\section*{Step noise in steady-state incremental-step programming}

\subsection*{Question}

A floating-gate cell is programmed by rectangular gate pulses of equal duration $\tau$. The amplitude of pulse $k=1,2,\dots$ is $V_0+kV_s$. Each injected electron lowers the floating-gate voltage and so slows further injection. Find, for late pulses,

\begin{itemize}
\item[(a)] the injection rate in terms of the electron number $n$, and the mean gain $m$ that the staircase imposes;
\item[(b)] the mean and variance of $e^{an}$, where $a$ is the feedback per electron;
\item[(c)] the variance of the accumulated deviation from the staircase;
\item[(d)] the variance of the electron number gained in one pulse, and in $K$ successive pulses;
\item[(e)] the threshold-voltage noise, with numbers for a 60 nm cell with large control-gate capacitance and 200 mV steps.
\end{itemize}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The elementary charge is $q>0$. The integer $n\ge 0$ counts the electrons injected since the start of the staircase, with $n=0$ before the first pulse.
\item Electrons enter one at a time and none leaves. Given the present $n$, the chance of an injection in $dt$ is $r\,dt$, independent of the earlier history. Between pulses $r=0$.
\item The floating gate couples to the control gate through $C_{pp}$. Its total capacitance is $C_T$, and all other electrodes stay at fixed voltages.
\item The logarithm of $r$ is linear in the floating-gate voltage $V_{FG}$, with constant slope $\kappa>0$.
\item The feedback per electron is small, $a\ll 1$, while the product $am$ may have any positive value. This premise enters in part (c).
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Rate and mean gain.}
Charge balance on the floating gate gives, up to a constant,
\begin{equation}
V_{FG}=\frac{C_{pp}V_G-qn}{C_T}+\text{const}.
\label{eq:vfg}
\end{equation}
During pulse $k$ the gate voltage is $V_G=V_0+kV_s$. Inserting this in premise 4 and collecting all constants in a prefactor $\rho$ gives
\begin{equation}
r=\rho\,e^{amk}\,e^{-an},\qquad a=\frac{\kappa q}{C_T},\qquad m=\frac{C_{pp}V_s}{q}.
\label{eq:rate}
\end{equation}
One step of the gate multiplies the rate by $e^{am}$, and $m$ further electrons multiply it by $e^{-am}$. A gain of $m$ electrons per pulse therefore restores the same rate at the start of each pulse. Part (c) shows that the mean gain does settle at $m$. The number $m$ need not be an integer.

\paragraph{(b) Moments of $e^{an}$.}
The time-dependent factor of the rate is absorbed in a dimensionless clock $\Lambda$, defined by $d\Lambda=\rho e^{amk}\,dt$ during pulse $k$ and $d\Lambda=0$ between pulses. At the end of pulse $k$ the geometric sum gives
\begin{equation}
\Lambda_k=\rho\tau\sum_{j=1}^{k}e^{amj}
=\rho\tau\,\frac{e^{am}\left(e^{amk}-1\right)}{e^{am}-1}.
\label{eq:clock}
\end{equation}
In this clock the chance of an injection in $d\Lambda$ is $e^{-an}d\Lambda$. An injection changes a function $g(n)$ by $g(n+1)-g(n)$, so
\begin{equation}
\frac{d}{d\Lambda}\langle g(n)\rangle=\left\langle e^{-an}\left[g(n+1)-g(n)\right]\right\rangle .
\label{eq:gen}
\end{equation}
Since $n\ge0$, the rate per unit of $\Lambda$ is at most 1. Hence $n$ is stochastically bounded by a Poisson variable of mean $\Lambda$, whose exponential moments are finite, and (\ref{eq:gen}) may be applied to exponentials of $n$.

Let $X=e^{an}$ and $c=e^{a}-1$. For $g=e^{an}$ the factor $e^{-an}$ cancels the dependence on $n$:
\begin{equation}
\frac{d\langle X\rangle}{d\Lambda}=c
\quad\Rightarrow\quad
\langle X\rangle=1+c\Lambda .
\label{eq:m1}
\end{equation}
For $g=e^{2an}$ the coefficient is $e^{2a}-1=c(c+2)$, and
\begin{equation}
\frac{d\langle X^2\rangle}{d\Lambda}=c(c+2)\langle X\rangle
\quad\Rightarrow\quad
\langle X^2\rangle=1+c(c+2)\left(\Lambda+\frac{c\Lambda^2}{2}\right).
\label{eq:m2}
\end{equation}
Subtracting $\langle X\rangle^2=1+2c\Lambda+c^2\Lambda^2$ leaves
\begin{equation}
\operatorname{Var}X=c^2\Lambda\left(1+\frac{c\Lambda}{2}\right).
\label{eq:varx}
\end{equation}

The correlation between two pulses is also needed. Let $\Lambda'>\Lambda$, and write $X'$ and $X$ for the values at these clock readings. Equation (\ref{eq:gen}) holds equally for averages conditioned on the state at $\Lambda$, so
\begin{equation}
\langle X'\,|\,X\rangle=X+c(\Lambda'-\Lambda)
\quad\Rightarrow\quad
\operatorname{Cov}(X',X)=\operatorname{Var}X .
\label{eq:cov}
\end{equation}
The implication follows because the added term is not random. Equations (\ref{eq:m1})--(\ref{eq:cov}) hold for every $a>0$.

\paragraph{(c) Accumulated deviation.}
Define the relative fluctuation after pulse $k$ by $u_k=X_k/\langle X_k\rangle-1$. Its mean is zero. From (\ref{eq:m1}) and (\ref{eq:varx}),
\begin{equation}
\operatorname{Var}u_k=\frac{c^2\Lambda_k\left(1+c\Lambda_k/2\right)}{(1+c\Lambda_k)^2}
\;\longrightarrow\;\frac{c}{2}\qquad(k\to\infty),
\label{eq:varu}
\end{equation}
because $\Lambda_k$ grows without bound. Taking the logarithm of $X_k=\langle X_k\rangle(1+u_k)$ gives
\begin{equation}
n_k=\nu_k+\frac{1}{a}\ln(1+u_k),\qquad
\nu_k=\frac{1}{a}\ln(1+c\Lambda_k).
\label{eq:split}
\end{equation}
The first term is deterministic. With (\ref{eq:clock}), its late form is
\begin{equation}
\nu_k-mk\;\longrightarrow\;\frac{1}{a}\ln\frac{c\rho\tau}{1-e^{-am}} ,
\label{eq:stair}
\end{equation}
a constant. Thus $\nu_k$ is a staircase that rises by $m$ per pulse.

Premise 5 now enters. By Chebyshev's inequality the probability that $|u_k|$ exceeds a fixed $\eta>0$ is at most $\operatorname{Var}u_k/\eta^2$. For late pulses this bound tends to $c/(2\eta^2)$, which vanishes as $a\to0$. The logarithm is therefore expanded to first order in $u_k$, and the deviation from the staircase is
\begin{equation}
\delta_k=n_k-\nu_k\simeq\frac{u_k}{a}.
\label{eq:delta}
\end{equation}
Its mean is zero at this order, so the mean gain per late pulse is $m$. Since $c=a+a^2/2+\dots$, the leading order in $a$ of $c/(2a^2)$ is
\begin{equation}
\boxed{\;\operatorname{Var}\delta_k=\frac{1}{2a}\;}
\label{eq:acc}
\end{equation}
For late pulses this variance depends neither on the number of pulses applied nor on the step height.

\paragraph{(d) Gain per pulse.}
Let $K\ge1$ be a fixed number of pulses. Dividing (\ref{eq:cov}) by the two means gives
\begin{equation}
\operatorname{Cov}(u_k,u_{k-K})
=\operatorname{Var}u_{k-K}\;\frac{1+c\Lambda_{k-K}}{1+c\Lambda_k}
\;\longrightarrow\;\frac{c}{2}\,e^{-aKm},
\label{eq:covu}
\end{equation}
where the limit of the ratio follows from (\ref{eq:clock}). In terms of the deviation, at leading order in $a$ with $am$ held fixed,
\begin{equation}
\operatorname{Cov}(\delta_k,\delta_{k-K})=\frac{e^{-aKm}}{2a}.
\label{eq:covd}
\end{equation}
The number gained in $K$ pulses is $n_k-n_{k-K}=Km+\delta_k-\delta_{k-K}$ for late pulses. Its variance is the sum of the two equal variances minus twice the covariance:
\begin{equation}
\operatorname{Var}(n_k-n_{k-K})
=\frac{1}{2a}+\frac{1}{2a}-\frac{2e^{-aKm}}{2a}
=\frac{1-e^{-aKm}}{a}.
\label{eq:vark}
\end{equation}
For a single pulse, $K=1$ and $\Delta n=n_k-n_{k-1}$, so that
\begin{equation}
\boxed{\;\operatorname{Var}\Delta n=\frac{1-e^{-am}}{a}\;}
\label{eq:step}
\end{equation}

\emph{Check by decomposition.} Put $\theta=e^{-am}$. The conditional mean in (\ref{eq:cov}) shows that a deviation $\delta_{k-1}$ is reduced on average to $\theta\delta_{k-1}$ by the next pulse. Write $\delta_k=\theta\delta_{k-1}+\xi_k$, where $\xi_k$ has zero conditional mean and is therefore uncorrelated with $\delta_{k-1}$. Equality of the variances of $\delta_k$ and $\delta_{k-1}$ requires
\begin{equation}
\operatorname{Var}\xi_k=\frac{1-\theta^2}{2a}.
\label{eq:fresh}
\end{equation}
The gain is $\Delta n=m-(1-\theta)\delta_{k-1}+\xi_k$, with variance
\begin{equation}
\frac{(1-\theta)^2}{2a}+\frac{1-\theta^2}{2a}=\frac{1-\theta}{a},
\label{eq:sum}
\end{equation}
in agreement with (\ref{eq:step}). The first term is the correction of the inherited deviation, and the second is the fresh injection noise. The fresh noise alone is the variance of the gain when the electron number before the pulse is known.

\emph{Limits.} For $am\to0$, (\ref{eq:step}) tends to the Poisson value $m$. For $am\to\infty$ it tends to $1/a$, the sum of two uncorrelated deviations of variance $1/(2a)$.

The two limits of (\ref{eq:step}) are plotted together with the full result, as $a\operatorname{Var}\Delta n$ against $am$, so that no other parameter remains. The full curve leaves the Poisson line as $am$ approaches 1 and then levels off. At $am=1$, where the two limits cross, it lies at 0.632, below both.

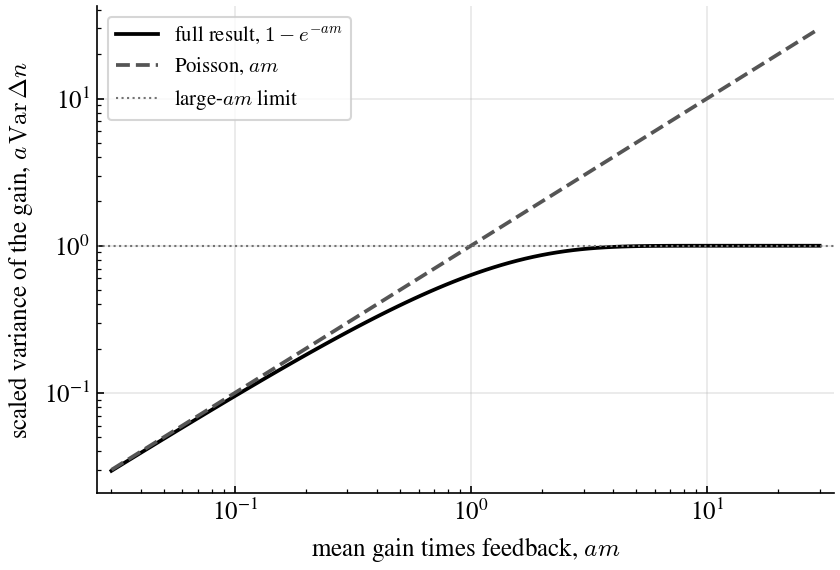

\emph{Correlation of successive gains.} From (\ref{eq:covd}),
\begin{equation}
\operatorname{Cov}(n_{k+1}-n_k,\;n_k-n_{k-1})
=\frac{2\theta-1-\theta^2}{2a}
=-\frac{(1-\theta)^2}{2a}.
\label{eq:neg}
\end{equation}
A pulse that injects too many electrons is followed on average by one that injects too few. The variance (\ref{eq:vark}) stays below $1/a$ for every $K$, because the deviations before and after the $K$ pulses each have variance $1/(2a)$ and, by (\ref{eq:covd}), are positively correlated.

\paragraph{(e) Threshold voltage and numbers.}
The threshold shift $\Delta V_T$ is the rise of control-gate voltage that restores $V_{FG}$ after $n$ electrons have been stored. Equation (\ref{eq:vfg}) gives $\Delta V_T=qn/C_{pp}$, so the mean threshold step is $qm/C_{pp}=V_s$. Multiplying (\ref{eq:step}) by $(q/C_{pp})^2$ and using $am=\kappa V_sC_{pp}/C_T$ gives the variance of the threshold step,
\begin{equation}
\sigma_{\text{step}}^2=\frac{qV_s}{C_{pp}}\,\frac{1-e^{-x}}{x},
\qquad x=am=\kappa V_s\,\frac{C_{pp}}{C_T}.
\label{eq:vt}
\end{equation}
The second factor equals $\int_0^1e^{-xs}\,ds$, which decreases with $x$. If $C_{pp}$ is raised while the other capacitances stay fixed, $C_{pp}/C_T$ rises too. Both factors then fall, so a large $C_{pp}$ reduces the step noise.

\emph{Model cell.} The floating gate has a square base of side $W=60$ nm and is programmed with $V_s=200$ mV. The control gate covers its top and two opposite sidewalls of assumed height $h_s=80$ nm. The dielectric between the gates has an assumed thickness $t_{pp}=13$ nm and the tunnel dielectric an assumed thickness $t_{ox}=8$ nm. Both have an assumed relative permittivity $\varepsilon_r=3.9$. The assumed slope is $\kappa=3$ V$^{-1}$. Fringing fields and couplings to other electrodes are left out of the model, so
\begin{equation}
C_{pp}=\frac{\varepsilon_r\varepsilon_0W(W+2h_s)}{t_{pp}},\qquad
C_T=C_{pp}+\frac{\varepsilon_r\varepsilon_0W^2}{t_{ox}} .
\label{eq:caps}
\end{equation}
These give $C_{pp}/C_T=0.693$ and a threshold shift $q/C_{pp}=4.57$ mV per electron. From (\ref{eq:rate}), $a=0.00950$, $m=43.8$ and $am=0.416$. The root-mean-square value of $u$ is $\sqrt{c/2}=0.0691$, below one tenth, consistent with the expansion in part (c).

\begin{center}
\begin{tabular}{lcc}
\hline
Late pulses & electrons & threshold (mV)\\
\hline
Mean gain per pulse & 43.8 & 200\\
Standard deviation of the gain & 5.98 & 27.3\\
Standard deviation from the staircase & 7.26 & 33.2\\
\hline
\end{tabular}
\end{center}

For comparison, Poisson injection with the same mean would give a standard deviation of 6.62 electrons per pulse. Over ten pulses (\ref{eq:vark}) gives 10.2 electrons, whereas ten uncorrelated gains with the variance (\ref{eq:step}) would give 18.9 electrons. In this model cell the feedback thus lowers the noise of one step and keeps the standard deviation from the staircase at 33.2 mV for late pulses.